Side-wall correction to the drift speed of a centred void

Statement

A circular void of radius R lies on the centre line of a long conducting strip of width w with insulating edges. Atoms diffuse along the wall of the void under the electron wind force, whose magnitude far from the void is F. The centroid of the void then moves against the wind force with the speed

V = (2MF/R) a₁,  a₁ = 1 + π²R²/(3w²) + O(R⁴/w⁴),  (1)

where M is the surface mobility defined below. The factor a₁ depends on the ratio of R to w and contains no material constant. Write

ρ = R/w,  ε = π²ρ²/3.

The smallest model that yields the correction in (1) has a single mode, a dipole at the centre of the void together with its mirror images in the edges. Its solution is

a₁ = 1/(1 − ε).  (2)

For ρ ≤ 1/3 the complete solution is a convergent power series that begins

a₁ = 1 + ε + ε² + ε³ + (28/25)ε⁴ + (31/25)ε⁵ + O(ε⁶).  (3)

The one-mode model thus reproduces the complete solution through ε³. A model with two modes reproduces it through ε⁵ and shows that the void starts to change shape at order ε².

Premises and conventions

1. The strip occupies |y| < w/2 and is infinite along x. Its thickness is uniform and the void passes through the whole thickness, so the problem is two-dimensional. Polar coordinates r, θ are measured from the centre of the void, with θ = 0 along +x, and z = x + iy.

2. The metal is isothermal, isotropic and ohmic. The current is stationary, its total value is fixed, and none of it crosses the edges or the wall of the void.

3. The wind force on an atom is proportional to the local electric field and points along the electron flow. Far from the void it points along +x and has the magnitude F = ZeE, where E is the field strength there, e the elementary charge and Z the magnitude of the effective charge number. The force can therefore be written as +∇φ. The function φ obeys Laplace's equation, its normal derivative vanishes on the edges and on the wall, and ∂φ/∂x tends to F as x → ±∞.

4. The one path of mass transport is diffusion along the wall of the void. The volume of atoms that passes a point of the wall in the direction of increasing θ, per unit time and unit thickness of the strip, is

q = M F_θ,  M = Dₛδ/(k_B T).

Here F_θ is the tangential force, Dₛ an isotropic surface diffusivity, δ the thickness of the mobile layer, k_B Boltzmann's constant and T the temperature.

5. The surface energy is isotropic, elastic energy is left out, and the void is circular at the instant considered. Its curvature is then uniform, so capillarity drives no flux. V is the speed of the centroid at that instant.

From the force on the wall to the speed

With a suitable choice of its additive constant, φ is odd in x and even in y. Near the void it therefore contains cosines of odd order:

φ = FR Σₖ [bₖ (r/R)ᵏ + aₖ (R/r)ᵏ] cos kθ,  k = 1, 3, 5, …  (4)

The dimensionless numbers bₖ describe the field that acts on the void, and the aₖ describe its response. The radial force at r = R is F Σₖ k(bₖ − aₖ) cos kθ. It must vanish at every angle, which requires

bₖ = aₖ.  (5)

On the wall, φ = 2FR Σₖ aₖ cos kθ, and the tangential force is

F_θ = (1/R) ∂φ/∂θ = −2F Σₖ k aₖ sin kθ.

Let v be the normal velocity of the wall, counted positive when the void advances into the metal. Where the flux diverges, atoms leave and the void advances, so conservation of volume gives

v = (1/R) ∂q/∂θ = −(2MF/R) Σₖ k² aₖ cos kθ.  (6)

The integral of v around the wall is zero, so the area πR² of the void is conserved. An arc R dθ at x = R cos θ adds area at the rate vR dθ. The velocity of the centroid along x is therefore

(1/(πR²)) ∫ (R cos θ) v R dθ = (1/π) ∫ v cos θ dθ = −(2MF/R) a₁,  (7)

with θ running from 0 to 2π. The harmonics with k ≥ 3 drop out by orthogonality. The minus sign means that the void moves against the electron flow, toward the cathode. Equation (7) proves the first part of (1) and identifies a₁ as the dipole amplitude in (4). In an unbounded sheet b₁ = 1, so that a₁ = 1 and the speed is V₀ = 2MF/R.

Modes that satisfy the edge condition

Repeated reflection in the two edges places images of the void at z = imw, with m any nonzero integer. For odd n define the mode

gₙ(z) = Σₘ (z − imw)⁻ⁿ,

where m runs over all integers and the terms m and −m are taken together. The partial-fraction expansion of the hyperbolic cotangent gives

g₁(z) = (π/w) coth(πz/w),

and gₙ is the (n − 1)th derivative of g₁ divided by (n − 1)!.

On the edges z = x ± iw/2 the function g₁ equals (π/w) tanh(πx/w), which is real. Its derivatives are real there as well. By the Cauchy–Riemann equations, the real part of each mode then has zero normal derivative on the edges. The gradient of each mode also vanishes as x → ±∞. Hence

φ = F Re[z + Σₙ aₙ Rⁿ⁺¹ gₙ(z)]  (8)

meets the conditions on the edges and at infinity for any real amplitudes aₙ. The terms with m = 0 supply the inverse powers in (4). The term z and the images supply the bₖ, and condition (5) remains to be imposed.

For 0 < |z| < w, the series of the hyperbolic cotangent and the relation g₃ = g₁″/2 give

R g₁ = R/z + ε(z/R) − (ε²/5)(z/R)³ + (2ε³/35)(z/R)⁵ − …,  (9)

R³g₃ = (R/z)³ − (3ε²/5)(z/R) + (4ε³/7)(z/R)³ − …  (10)

The one-mode model

Keep the mode g₁ in (8), and keep the first harmonic in (5) and (6). By (9), the uniform force acting on the void is the applied force plus that of the images, so b₁ = 1 + εa₁. Condition (5) becomes the single equation

a₁ = 1 + εa₁.

Its solution is (2), and the speed in this model is

V = (2MF/R) / [1 − π²R²/(3w²)].

Expansion in R/w gives the correction stated in (1).

The sign and the coefficient can be traced to the individual images. The image at z = imw contributes F a₁R² Re[1/(z − imw)] to φ. At the centre of the void it therefore exerts the force F a₁ρ²/m² along +x. Every image strengthens the applied force. The sum of 1/m² over the nonzero integers is π²/3, which turns ρ² into ε.

In this model the wall velocity is v = −V cos θ, which is a rigid translation of the circle. The model leaves the higher harmonics of (5) unsatisfied. By (9), the first of them has b₃ = −ε²a₁/5 while a₃ = 0, so a radial force −(3/5)ε²a₁F cos 3θ remains on the wall.

The two-mode model

Adding g₃ removes this residual force. Collecting the coefficients of z/R and (z/R)³ from (9) and (10), and imposing (5) for k = 1 and k = 3, gives

a₁ = 1 + εa₁ − (3ε²/5)a₃,

a₃ = −(ε²/5)a₁ + (4ε³/7)a₃.

The second equation fixes the ratio of the amplitudes, and the first then fixes a₁:

a₃/a₁ = −(ε²/5)/(1 − 4ε³/7),  (11)

a₁ = 1/[1 − ε − (3ε⁴/25)/(1 − 4ε³/7)].  (12)

Expanding (12) gives

a₁ = 1/(1 − ε) + (3ε⁴/25)/(1 − ε)² + O(ε⁷),

whose terms through ε⁵ are those written in (3).

By (6), the wall velocity is now

v = −(2MF/R)(a₁ cos θ + 9a₃ cos 3θ).

The second term deforms the circle. Its amplitude relative to the translation is 9a₃/a₁, which is −9ε²/5 to leading order. Since a₃ is negative, the two points of the wall on the centre line move more slowly than the centroid. The speed is thus corrected at order R²/w², while the deformation starts at order R⁴/w⁴.

Proof of the general statement

Keep all the modes. Expand each image term (z − imw)⁻ⁿ in powers of z by the binomial series and sum over m ≠ 0. The terms with odd k + n cancel between m and −m, and the others give values of the Riemann zeta function ζ. Condition (5) becomes

aₖ = δₖ₁ + Σₙ Kₖₙ aₙ,  (13)

Kₖₙ = −(−1)^((k+n)/2) · 2ζ(k + n) · C(k + n − 1, k) · ρᵏ⁺ⁿ.

Here k and n are odd, δₖ₁ is the Kronecker symbol and C denotes a binomial coefficient. The first entries are K₁₁ = ε, K₁₃ = −3ε²/5, K₃₁ = −ε²/5 and K₃₃ = 4ε³/7. The two models are therefore the 1 × 1 and 2 × 2 truncations of (13).

To show that (13) can be solved by iteration, use ζ(k + n) ≤ ζ(2) = π²/6 and the sum over odd k

Σₖ C(k + n − 1, k) ρᵏ = [(1 − ρ)⁻ⁿ − (1 + ρ)⁻ⁿ]/2.

Together they bound each column of K:

Σₖ |Kₖₙ| < (π²/6) [ρ/(1 − ρ)]ⁿ.

For ρ ≤ 1/3 the right side is at most π²/12, which is less than 1. The iteration then converges absolutely, and Σₙ |aₙ| is finite. The image part of (8) is consequently analytic for |z| < w − R, a disc larger than the void. The aₖ = bₖ therefore fall off geometrically, which justifies the termwise derivatives in (6). By Green's identity, two solutions with the same force at infinity differ by a constant, so the iteration yields the force field of the problem.

For the dipole amplitude the iteration reads

a₁ = 1 + K₁₁ + Σₙ K₁ₙKₙ₁ + Σₙ Σₗ K₁ₙKₙₗKₗ₁ + …

Each entry Kₖₙ carries the power ρᵏ⁺ⁿ. A product whose intermediate indices add up to s is therefore proportional to ρ^(2+2s), that is, to ε^(1+s). The products fall into three classes.

(a) The leading 1, K₁₁ and the products whose intermediate indices all equal 1 form the geometric series 1 + ε + ε² + …, which is the one-mode result (2).

(b) Products that contain the index 3 but no higher index have s ≥ 3 and start at ε⁴, with K₁₃K₃₁ = 3ε⁴/25. Together with class (a) they sum to the two-mode result (12).

(c) Products that contain an index of 5 or more have s ≥ 5 and start at ε⁶.

Hence (2) agrees with the complete solution through ε³, and (12) agrees with it through ε⁵. This proves (3) and with it (1).

Relation to the added resistance

As x → ±∞, g₁ tends to ±π/w and the higher modes vanish, so (8) approaches F(x ± πa₁R²/w). The electric potential is proportional to φ. At fixed current the void therefore adds the same voltage drop as an extra length of intact strip

ΔL = 2πa₁R²/w.

Eliminating a₁ with (7) gives

V = MFwΔL/(πR³).  (14)

The edges thus raise the drift speed and the added resistance by the same factor a₁, to all orders in the series.

Numerical example

Take a void of radius R = 50 nm in a strip of width w = 500 nm, so that ρ = 0.10 and ε = 0.03290. The factor a₁ is the same for a silver strip as for any other conductor that meets the premises. The table compares the first-order formula (1), the one-mode result (2), the two-mode result (12) and a numerical solution of (13) with the six modes n = 1, 3, …, 11. Two larger voids are included.

ρ      ε      1 + ε      one mode      two modes      six modes
0.1    0.0329    1.0328987    1.0340178    1.0340180    1.0340180
0.2    0.1316    1.1315947    1.1515361    1.1515839    1.1515840
0.3    0.2961    1.2960881    1.4206324    1.4225243    1.4225484

For the 50 nm void the edges raise the speed by 3.40 %, of which the first-order term supplies 3.29 percentage points. The six-mode value of a₁ exceeds 1 + ε by 0.00112, to be compared with the next term of (3), ε² = 0.00108. It exceeds the one-mode value by 1.50 × 10⁻⁷, to be compared with the leading term of class (b), 3ε⁴/25 = 1.41 × 10⁻⁷. It differs from the two-mode value by 2.2 × 10⁻¹¹. By (11), the deforming part of the wall velocity has 0.195 % of the amplitude of the translation.

The first-order formula (1) and the one-mode result (2) are compared in the figure, as functions of ρ, with the three six-mode values of the table. Both curves rise quadratically from the value a₁ = 1 of the unbounded sheet, but only the one-mode curve follows the six-mode points as the void grows. At ρ = 0.3 the first-order formula falls short of the six-mode value by 8.9 %, and the one-mode result by only 0.13 %.

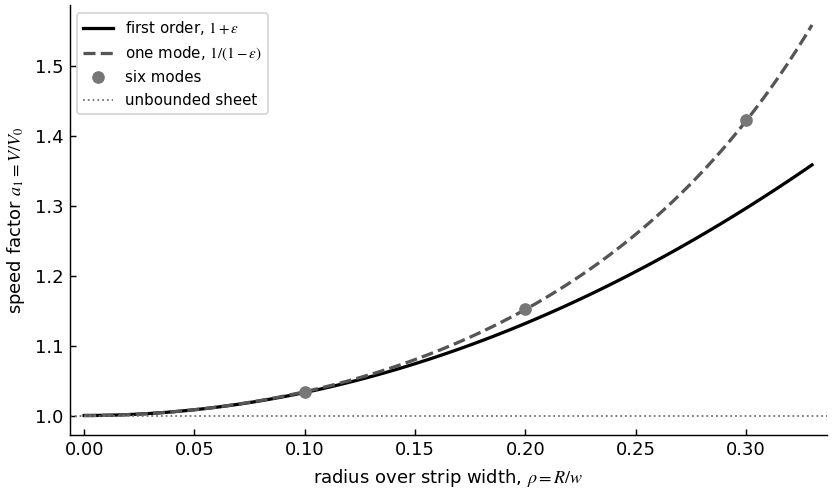

For an absolute speed, treat the strip as a model metal line at T = 500 K in a field E = 200 V/m. Its assumed parameters are Z = 10, Dₛ = 1.0 × 10⁻¹² m²/s and δ = 0.3 nm, and the speeds that follow belong to this model. The force is F = 3.20 × 10⁻¹⁶ N and the mobility is M = 0.0435 m³/(J s). In an unbounded sheet the void would move at V₀ = 0.5570 nm/s. In the strip the first-order formula gives 0.5753 nm/s, the one-mode model gives 0.5760 nm/s, and six modes give 0.5760 nm/s. The void adds the resistance of a length ΔL = 32.5 nm of intact strip.